# Hydration phase boundaries of anatase TiO$_2$(101): solution key

**Problem.** An oxide surface can carry several ordered phases with different amounts of water. Find where two phases coexist, which phases can be stable, how the boundaries scale with each parameter, and where they lie for a model of anatase TiO$_2$(101) at 300 K and a water pressure of 0.1 Pa.

**Conventions.** Phase $i$ holds $n_i$ water molecules per area; a dissociated molecule (OH plus H) counts as one. Its free energy per area, relative to the clean surface and $n_i$ free water molecules at rest in their internal ground state, is $g_i$. The chemical potential $\Delta\mu$ of water has the same molecular zero. The oxide composition and the surface area are fixed. Nuclear-spin weights are taken as equal in vapour and adsorbate, so they cancel.

## Part 1. Coexistence rule and dimensional analysis

Bringing $n_i$ molecules from a reservoir at $\Delta\mu$ costs $n_i\Delta\mu$ per area. The surface free energy relative to the clean surface is therefore

$$\gamma_i(\Delta\mu)=g_i-n_i\,\Delta\mu .$$

The stable phase has the lowest $\gamma_i$. Setting $\gamma_1=\gamma_2$ for $n_1\neq n_2$ gives

$$\boxed{\Delta\mu_{12}=\frac{g_2-g_1}{n_2-n_1}}$$

This crossing is a stable phase boundary if no third phase has a lower $\gamma$ there.

With energy and area as independent units, the five quantities $\Delta\mu_{12},g_1,g_2,n_1,n_2$ form three dimensionless groups. For $g_2\neq0$, $n_2>0$, write $\rho=g_1/g_2$ and $r=n_1/n_2$:

$$\frac{n_2\,\Delta\mu_{12}}{g_2}=\frac{1-\rho}{1-r}.$$

- **Small $r$ and $\rho$:** the right side is $1-\rho+r$ to first order.
- **$r\to1$:** with $\eta=1-r$ it is $(1-\rho)/\eta$, so an error in the energy difference is amplified by the inverse coverage step.

The rule is unchanged if $g$ and $n$ are both multiplied by a cell area $A_0$. Below, $e_i=A_0g_i$ is the energy per cell and $\theta_i=A_0n_i$ the number of molecules per cell.

## Part 2. The convex hull

Let phase $k$ lie between phases 1 and 2, with $n_k=(1-\lambda)n_1+\lambda n_2$ and $0<\lambda<1$. The terms in $\Delta\mu$ cancel in

$$\gamma_k-\left[(1-\lambda)\gamma_1+\lambda\gamma_2\right]=g_k-\left[(1-\lambda)g_1+\lambda g_2\right].$$

If $g_k$ lies above the chord, the right side is positive. Then $\gamma_k$ exceeds a weighted mean of $\gamma_1$ and $\gamma_2$, hence also the smaller of the two, at every $\Delta\mu$. A phase above the lower convex hull of $g(n)$ is thus never stable.

Conversely, let phase $i$ be a hull vertex with slope $s_-$ to its left neighbour and $s_+>s_-$ to its right neighbour. For $s_-<\Delta\mu<s_+$, convexity gives

$$g_j-g_i\ge s_+(n_j-n_i)>\Delta\mu(n_j-n_i)\quad(n_j>n_i),$$
$$g_j-g_i\ge s_-(n_j-n_i)>\Delta\mu(n_j-n_i)\quad(n_j<n_i).$$

Both lines state $\gamma_j>\gamma_i$. Each inner vertex therefore owns the window between its two hull slopes, and stable boundaries join neighbouring vertices.

## Part 3. Three phases: depth, coverage and binding energy

Take the clean surface ($\theta=0$, $e=0$), a full layer ($\theta=1$, $e=-E$) and an intermediate phase at $\theta=x$. Let $h$ be the depth of the intermediate phase below the chord from clean to full:

$$e_x=-xE-h .$$

For $h>0$ the rule gives two boundaries. With $B=-\Delta\mu$,

$$B_{\rm low}=E+\frac{h}{x},\qquad B_{\rm up}=E-\frac{h}{1-x},$$

where "low" is the clean–intermediate boundary and "up" the intermediate–full boundary. The window of the intermediate phase is

$$W=B_{\rm low}-B_{\rm up}=\frac{h}{x(1-x)} .$$

**Depth $h$.** For $h\to0^+$ both boundaries approach $B=E$ linearly, with corrections $+h/x$ and $-h/(1-x)$. At $h=0$ the three phases meet at one point. For $h<0$ the intermediate phase is above the hull, and a single clean–full boundary remains at $B=E$. For $h\gg xE$,

$$B_{\rm low}=\frac hx\left(1+\frac{xE}{h}\right),$$

so the depth sets the lower boundary. Its two terms are equal at $h=xE$. The upper boundary reaches $\Delta\mu=0$ at $h=(1-x)E$.

**Coverage $x$ at fixed $h$ and $E$.** For small $x$,

$$W=\frac hx(1+x+\dots),\qquad B_{\rm up}=E-h(1+x+\dots).$$

The lower boundary runs away as $h/x$, and this term overtakes $E$ below $x=h/E$. For $y=1-x\ll1$,

$$W=\frac hy(1+y+\dots),\qquad B_{\rm low}=E+h(1+y+\dots),$$

and $B_{\rm up}$ vanishes at $y=h/E$. The window is narrowest at $x=1/2$, where $W=4h$.

**Binding energy $E$.** For large $E$ both ratios $B/E$ tend to 1, with corrections $h/(xE)$ and $-h/[(1-x)E]$. For $E\ll h/x$ the lower boundary tends to $h/x$, with correction $E$. For $E<h/(1-x)$ the upper boundary lies at positive $\Delta\mu$.

## Part 4. From chemical potential to vapour pressure

The vapour is an ideal Boltzmann gas of mass $m$ in its vibrational ground state. Integration over momentum gives the thermal wavelength $\lambda_T=h_{\rm P}/\sqrt{2\pi mkT}$, with Planck's constant $h_{\rm P}$.

The molecule is modelled as a rotor with three equal moments of inertia, rotational temperature $\Theta$ and symmetry number 2. Its levels $k\Theta J(J+1)$ have weight $(2J+1)^2$. Completing the square in the exponent and replacing the sum by an integral gives

$$q=\frac12\sum_J(2J+1)^2e^{-J(J+1)\Theta/T}\simeq\frac{\sqrt\pi}{2}\left(\frac T\Theta\right)^{3/2}e^{\Theta/4T}.$$

Poisson summation shows that the remaining terms are exponentially small in $T/\Theta$. The leading relative correction to the classical rotor is $\Theta/4T$. It is dropped from here on, which leaves

$$\Delta\mu=kT\ln\frac{p}{P(T)},\qquad P(T)=\frac{kT}{\lambda_T^3}\,\frac{\sqrt\pi}{2}\left(\frac T\Theta\right)^{3/2}\propto T^4 .$$

Boltzmann statistics require $p\ll P(T)$, hence $\Delta\mu<0$. A boundary with $B\le0$ lies outside this vapour model. For $B>0$ the boundary pressure is

$$\boxed{p_b=P(T)\,e^{-B/kT}}$$

In dimensionless form, $p_bh_{\rm P}^3/[m^{3/2}(kT)^{5/2}]$ is a function of $B/kT$ and $T/\Theta$ alone.

**Window against temperature.** The two boundary pressures have the ratio $p_{\rm up}/p_{\rm low}=e^{W/kT}$.

- $W\ll kT$: the ratio is $1+W/kT$ to first order.
- $W\gg kT$: the window spans $W/(kT\ln10)$ decades of pressure.
- The crossover $W=kT$ corresponds to $h=x(1-x)kT$.

**Energy errors.** An error $\delta$ in $e_2-e_1$ moves $\Delta\mu_{12}$ by $\delta/\Delta\theta$ and multiplies $p_b$ by $e^{\delta/(kT\Delta\theta)}$. For $|\delta|\ll kT\Delta\theta$ the relative change of pressure is $\delta/(kT\Delta\theta)$. Beyond $|\delta|=kT\Delta\theta$ it is exponential.

## Part 5. Temperature and pressure regimes

Use the scales $T_B=B/k$ and $p_B=P(T_B)$, where $p_B$ is the $T^4$ law continued to $T_B$. With $\tau=T/T_B$ and $\hat p=p_b/p_B$, every boundary with $B>0$ falls on

$$\hat p=\tau^4e^{-1/\tau},\qquad \frac{d\ln\hat p}{d\ln\tau}=4+\frac1\tau .$$

For $\tau\ll1/4$ the slope is $1/\tau$ with correction 4. The terms are equal at $\tau=1/4$. By the Clausius–Clapeyron relation for an ideal vapour, $kT^2\,d\ln p_b/dT=B+4kT$ is the heat taken up per desorbed molecule.

To find the boundary temperature at given pressure, take the fourth root and set $w=1/(4\tau)$. This gives $we^w=z$ with $z=\hat p^{-1/4}/4$, so that

$$\boxed{T_b=\frac{T_B}{4\,W_0(z)}}$$

with $W_0$ the principal Lambert function.

**Low pressure, $z\gg e$.** Iterating $W_0=\ln z-\ln W_0$ with $L=\ln z$ yields

$$W_0=L-\ln L+\frac{\ln L}{L}+\dots$$

The boundary temperature falls logarithmically with decreasing pressure.

**High pressure, $z\ll1$.** From $W_0=z-z^2+\dots$ follows $\tau=\hat p^{1/4}+1/4+\dots$. This is a limit of the scaling function alone: there $p_b/P(T)=e^{-1/\tau}\to1$, against the premise $p\ll P(T)$.

**Crossover.** $W_0=1$ at $z=e$, which is again $\tau=1/4$.

## Part 6. Soft modes of adsorbed water

Let every adsorbed molecule, in each hydrated phase, have $s$ harmonic modes of quantum $\hbar\omega$. Their zero-point energy is already in $g_i$. With $u=\hbar\omega/kT$, the geometric sum over levels adds the thermal free energy

$$f=s\,kT\ln(1-e^{-u})$$

per molecule. Thus $g_i\to g_i+n_if$. A term linear in $n$ leaves every distance to the hull unchanged and shifts every boundary by $f$:

$$p_b=P(T)\,(1-e^{-u})^s\,e^{-B/kT}.$$

- **Stiff, $u\gg1$:** the factor is $1-se^{-u}$ to first order.
- **Soft, $u\ll1$:** the factor is $u^s(1-su/2+\dots)$, so the prefactor of $p_b$ scales as $T^{4-s}$.
- **Crossover:** the leading forms $1$ and $u^s$ meet at $u=1$, or $T=\hbar\omega/k$.

The identity $1-e^{-u}=2e^{-u/2}\sinh(u/2)$ gives the more compact expansion $u^se^{-su/2}(1+su^2/24+\dots)$. The temperature slope becomes

$$\frac{d\ln p_b}{d\ln T}=4+\frac{B}{kT}-\frac{su}{e^u-1}.$$

The last term vanishes for stiff modes and tends to $-s+su/2$ for soft modes.

## Part 7. Numbers for the anatase (101) model

**Cell.** Compiled room-temperature lattice constants listed by Horn (1972) are $a=$ 3.7845 Å and $c=$ 9.5143 Å. The body-centred lattice has the in-plane vectors $a[010]$ and $\tfrac12[11\bar1]$, in crystal coordinates. Their Gram determinant gives

$$A_0=\frac a2\sqrt{a^2+c^2}.$$

Multiplied by the plane spacing $ac/\sqrt{a^2+c^2}$, this is $a^2c/2$, the volume of the primitive cell; the surface cell is therefore primitive. Its area is 0.194 nm². One molecule per cell means 5.16 molecules per nm².

**Model inputs.** The following values are assumed: $E=$ 0.80 eV, $h=$ 0.05 eV, $x=$ 0.5, $\Theta=$ 20 K. The mass is 18.015 u. All boundaries below are results of this model.

At 300 K, $P(T)$ is 1.59 × 10¹³ Pa, and the dropped rotor correction $\Theta/4T$ is 0.0167. At 0.1 Pa the chemical potential is −0.845 eV, and $p/P(T)$ is 6.28 × 10⁻¹⁵.

| Quantity | clean–half | half–full |
|---|---|---|
| $\Delta\mu$ at boundary (eV) | −0.900 | −0.700 |
| boundary pressure at 300 K (Pa) | 0.0121 | 27.7 |
| boundary temperature at 0.1 Pa (K) | 317 | 254 |
| heat of desorption at 300 K (eV) | 1.00 | 0.803 |

The set pressure lies between the two boundary pressures, so the half layer is stable. Its surface free energy relative to the clean surface is −0.0226 J/m²; that of the full layer is 0.0375 J/m².

**A phase above the hull.** Add a phase at $\theta=3/4$ with an assumed energy of −0.60 eV per cell. It lies 0.0250 eV above the chord from half to full. Its formal crossing with the half layer is at −0.600 eV, and that with the full layer at −0.800 eV. Stability would require $\Delta\mu$ above the first value and below the second, which is impossible because the first is the larger.

**Energy error.** An assumed error of 0.02 eV in the energy difference per cell, at the half–full step, moves the boundary by 0.0400 eV and changes its pressure by a factor of 4.70.

**Soft modes.** Take $s=$ 6 assumed modes per molecule with an assumed quantum of 25 meV. Then $u=$ 0.967, and both boundary pressures are multiplied by 0.0567. The first-order soft-mode correction $su/2$ is 2.90, larger than 1, so the full factor is used. The compact expansion gives 0.0555. The boundaries move to 6.86 × 10⁻⁴ Pa and 1.57 Pa at 300 K, or to 350 K and 273 K at 0.1 Pa. The half layer remains stable at the set conditions.

The soft modes lower both boundary pressures at every temperature shown. The curves give $p_b$ against $T$ with and without these modes, for $E=$ 0.80 eV, $h=$ 0.05 eV, $x=$ 0.5, $\Theta=$ 20 K, $s=$ 6 and $\hbar\omega=$ 25 meV. In each pair the half layer is stable between the two curves, with the full layer above and the clean surface below, and the horizontal line at 0.1 Pa meets the curves at the boundary temperatures.

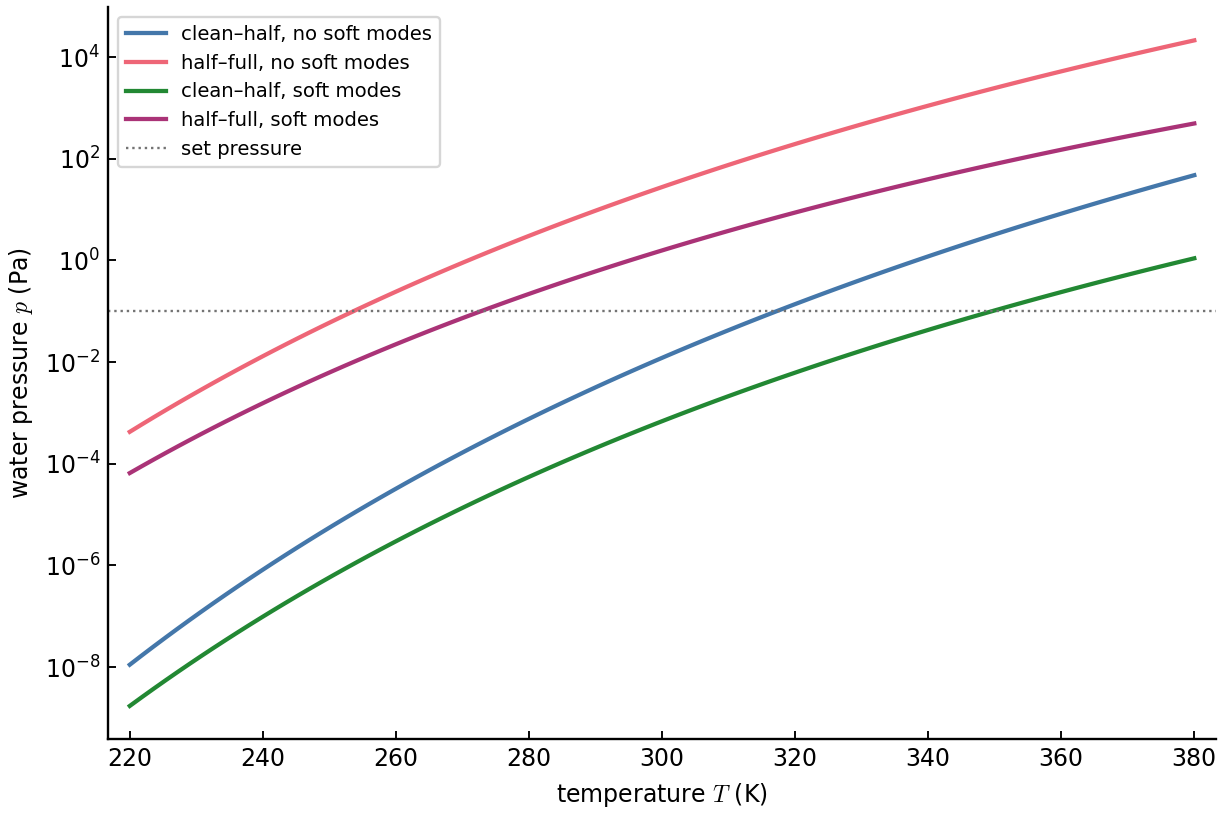

**Crossovers.**

| Parameter | Crossover condition | Crossover value | Model value |
|---|---|---|---|
| depth, against thermal energy | $h=x(1-x)kT$ | 6.46 meV | 50 meV |
| depth, upper boundary at $\Delta\mu=0$ | $h=(1-x)E$ | 400 meV | 50 meV |
| coverage | $x=h/E$ | 0.0625 | 0.5 |
| binding energy | $E=h/x$ | 0.100 eV | 0.80 eV |
| temperature, clean–half | $T=B_{\rm low}/4k$ | 2610 K | 300 K |
| temperature, half–full | $T=B_{\rm up}/4k$ | 2030 K | 300 K |
| soft modes | $T=\hbar\omega/k$ | 290 K | 300 K |
| energy error, half–full | $\delta=(1-x)kT$ | 12.9 meV | 20 meV |

The model lies on the low-temperature side of both desorption crossovers and on the wide-window side of the depth crossover. Its temperature is above that of the soft-mode crossover.